# Does the distribution factor have to be constant?

I want the Al fraction $x$ of an (Al,Ga)N film when nearly all the Al fed is deposited. With one constant distribution factor, $x$ follows from a quadratic. Here I let the factor vary with film composition and work out what that does to $x$.

## Conventions

All fractions count Al and Ga; nitrogen is left out.

- $f$: Al fraction of the metal feed, $0<f<1$
- $q$: deposited fraction of the total metal feed, $0<q<1$
- $x$: Al fraction of the film metal
- $y$: Al fraction of the metal left in the gas

I assume a steady state, a uniform residual gas, and a film of one composition in equilibrium with that gas. The distribution factor is
$$D=\frac{x/(1-x)}{y/(1-y)} .$$

The Al balance is $f=qx+(1-q)y$, so
$$y=\frac{f-qx}{1-q},\qquad 1-y=\frac{1-q-f+qx}{1-q}.$$
Putting these into $x(1-y)=Dy(1-x)$ gives
$$q(D-1)x^2-\left[1+(D-1)(f+q)\right]x+Df=0 .\tag{1}$$

For constant $D>0$, the left side is $Df>0$ at $x=0$ and $f-1<0$ at $x=1$. A polynomial of degree at most two with opposite signs at the ends has one root between them. That root is
$$x_0=\frac{2Df}{b+\sqrt{b^2-4q(D-1)Df}},\qquad b=1+(D-1)(f+q).$$

## Where constancy enters

Equation (1) itself needs just the balance and the definition of $D$. Constancy enters when I solve (1) as a quadratic: if $D$ depends on $x$, the coefficients contain the unknown.

To see when $D$ is constant, I take an ideal gas in which each metal has one carrier species, with the same number $n$ of ligands X:
$$\mathrm{AlX}_n(g)+\mathrm{GaN}(s)\rightleftharpoons\mathrm{GaX}_n(g)+\mathrm{AlN}(s).$$
With activity coefficients $\gamma$ referred to the pure nitrides, the equilibrium constant at fixed temperature and pressure is
$$K=\frac{x\,\gamma_{\rm AlN}}{(1-x)\,\gamma_{\rm GaN}}\,\frac{1-y}{y},
\qquad\text{so}\qquad D=K\,\frac{\gamma_{\rm GaN}}{\gamma_{\rm AlN}} .$$
A constant $D$ therefore means a constant ratio of activity coefficients. An ideal solution has this property, with $D=K$.

I now replace the ideal solution by a regular one, with excess Gibbs energy $\Omega x(1-x)$ per metal atom. Its slope in $x$ is the difference of the excess chemical potentials. With $\omega=\Omega/k_BT$,
$$\ln\gamma_{\rm AlN}-\ln\gamma_{\rm GaN}=\omega(1-2x),\qquad D(x)=K e^{-\omega(1-2x)} .\tag{2}$$

For $\omega>0$ and $x<1/2$, the mixing term lowers $D$ and pushes Al back into the gas.

## The first correction

I collect the balance in one function,
$$L(x)=\ln\frac{x}{1-x}-\ln\frac{f-qx}{1-q-f+qx},$$
so that the equilibrium condition is $L(x)=\ln K-\omega(1-2x)$. Differentiating,
$$L'(x)=\frac{1}{x(1-x)}+\frac{q}{(1-q)\,y(1-y)} .$$

On the interval where $x$ and $y$ both lie between 0 and 1, $L$ runs from $-\infty$ to $+\infty$, and $L'>4$. For $\omega<2$ the difference of the two sides has slope $L'-2\omega>0$, so there is one solution.

Let $x_0$ be the root of (1) with $D=K$, and $y_0$ the matching gas fraction. I insert $x=x_0+\delta x$ and keep terms linear in $\omega$:
$$\boxed{\;\delta x=-\,\omega(1-2x_0)\,S_0,\qquad
\frac1{S_0}=\frac{1}{x_0(1-x_0)}+\frac{q}{(1-q)\,y_0(1-y_0)}\;}\tag{3}$$

The factor $S_0=dx/d\ln D$ is the sensitivity of the film to the distribution factor at fixed $f$ and $q$.

## What nearly complete uptake does

Let $s_0=(1-q)y_0/f$ be the fraction of the fed Al that stays in the gas. Then (3) becomes
$$\delta x=-\omega(1-2x_0)\,\frac{f s_0}{q}\,\Phi,\qquad
\Phi=\frac{q x_0(1-x_0)(1-y_0)}{(1-q)y_0(1-y_0)+q x_0(1-x_0)}<1 .$$

The correction to the film carries the factor $s_0$. Since $s=1-qx/f$, the correction to the leftover Al obeys
$$\frac{\delta s}{s_0}=\omega(1-2x_0)\,\Phi .$$
For $f<q$ and $K\to\infty$, I get $y_0\to0$, $x_0\to f/q$ and $\Phi\to1$. The film correction then vanishes with $s_0$, while the relative correction to the leftover Al tends to $\omega(1-2f/q)$.

## Size in a model (Al,Ga)N deposition

I set $T=$ 1300 K, $f=$ 0.2 and $q=$ 0.7. The mixing parameter $\Omega=$ 60 meV per metal atom and the exchange constant $K=$ 100 are assumed, so the results are the model's. They give $\omega=$ 0.536, inside the range $\omega<2$.

For comparison I repeat the calculation with a weaker assumed preference for Al, $K=$ 3, and everything else unchanged. The full shift comes from solving the balance with (2) numerically, without expanding in $\omega$.

| Quantity | Strong preference, $K=$ 100 | Weak preference, $K=$ 3 |
|---|---|---|
| $x_0$, constant $D$ | 0.28402 | 0.24407 |
| Al left in gas, $s_0$ (%) | 0.593 | 14.6 |
| First correction $\delta x$ (percentage points) | −0.0387 | −0.856 |
| Full shift of $x$ (percentage points) | −0.0435 | −0.957 |

At nearly complete uptake, the relative first correction $\delta x/x_0$ is −0.136 %. With the weaker preference, $\delta x$ is 22.1 times as large, although $\omega$ is the same.

The leftover Al behaves differently. For $K=$ 100, the first correction raises it by 22.9 % of its value, and the full solution raises it by 25.7 %. So for this model I can keep $D=K$ if I need $x$ to within a tenth of a percentage point. I can't keep it if I need the Al in the exhaust to within a tenth of its value.

The decrease of $x$ is set against the increase of the leftover Al, each relative to its value for constant $D=K$, as the full solution gives them for $f=$ 0.2, $q=$ 0.7, $T=$ 1300 K and $\Omega=$ 60 meV. As $K$ grows, the change in the film dies away, while the change in the leftover Al rises and levels off.

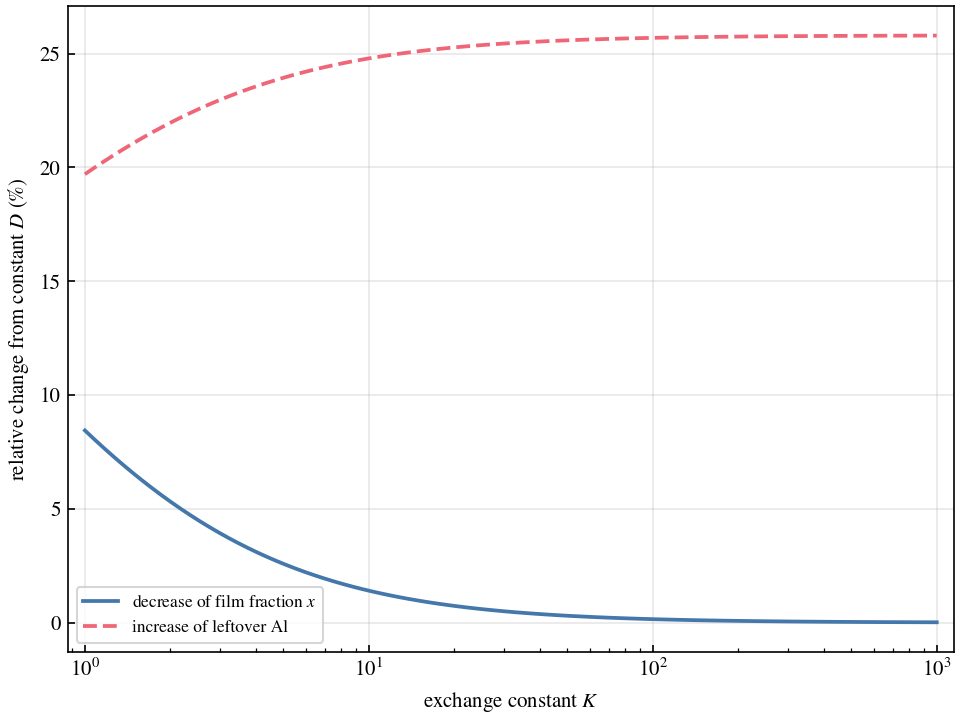

## If $D$ was calibrated at another composition

Suppose the constant in (1) is not $K$ but a value $D_r$ determined at film composition $x_r$. From (2),
$$D(x)=D_r e^{2\omega(x-x_r)},$$
and the same expansion gives
$$\delta x=2\omega(x_0-x_r)S_0,$$
with $x_0$, $y_0$ and $S_0$ now evaluated for $D=D_r$. The first correction vanishes when $x_r=x_0$. Choosing $x_r=1/2$ gives $D_r=K$ and returns (3).

## The limit of complete deposition

The balance alone gives
$$x-f=(1-q)(x-y),\qquad\text{hence}\qquad |x-f|\le 1-q .$$
So $x\to f$ as $q\to1$, whatever the dependence of $D$ on composition. This limit doesn't need the assumption of constant $D$.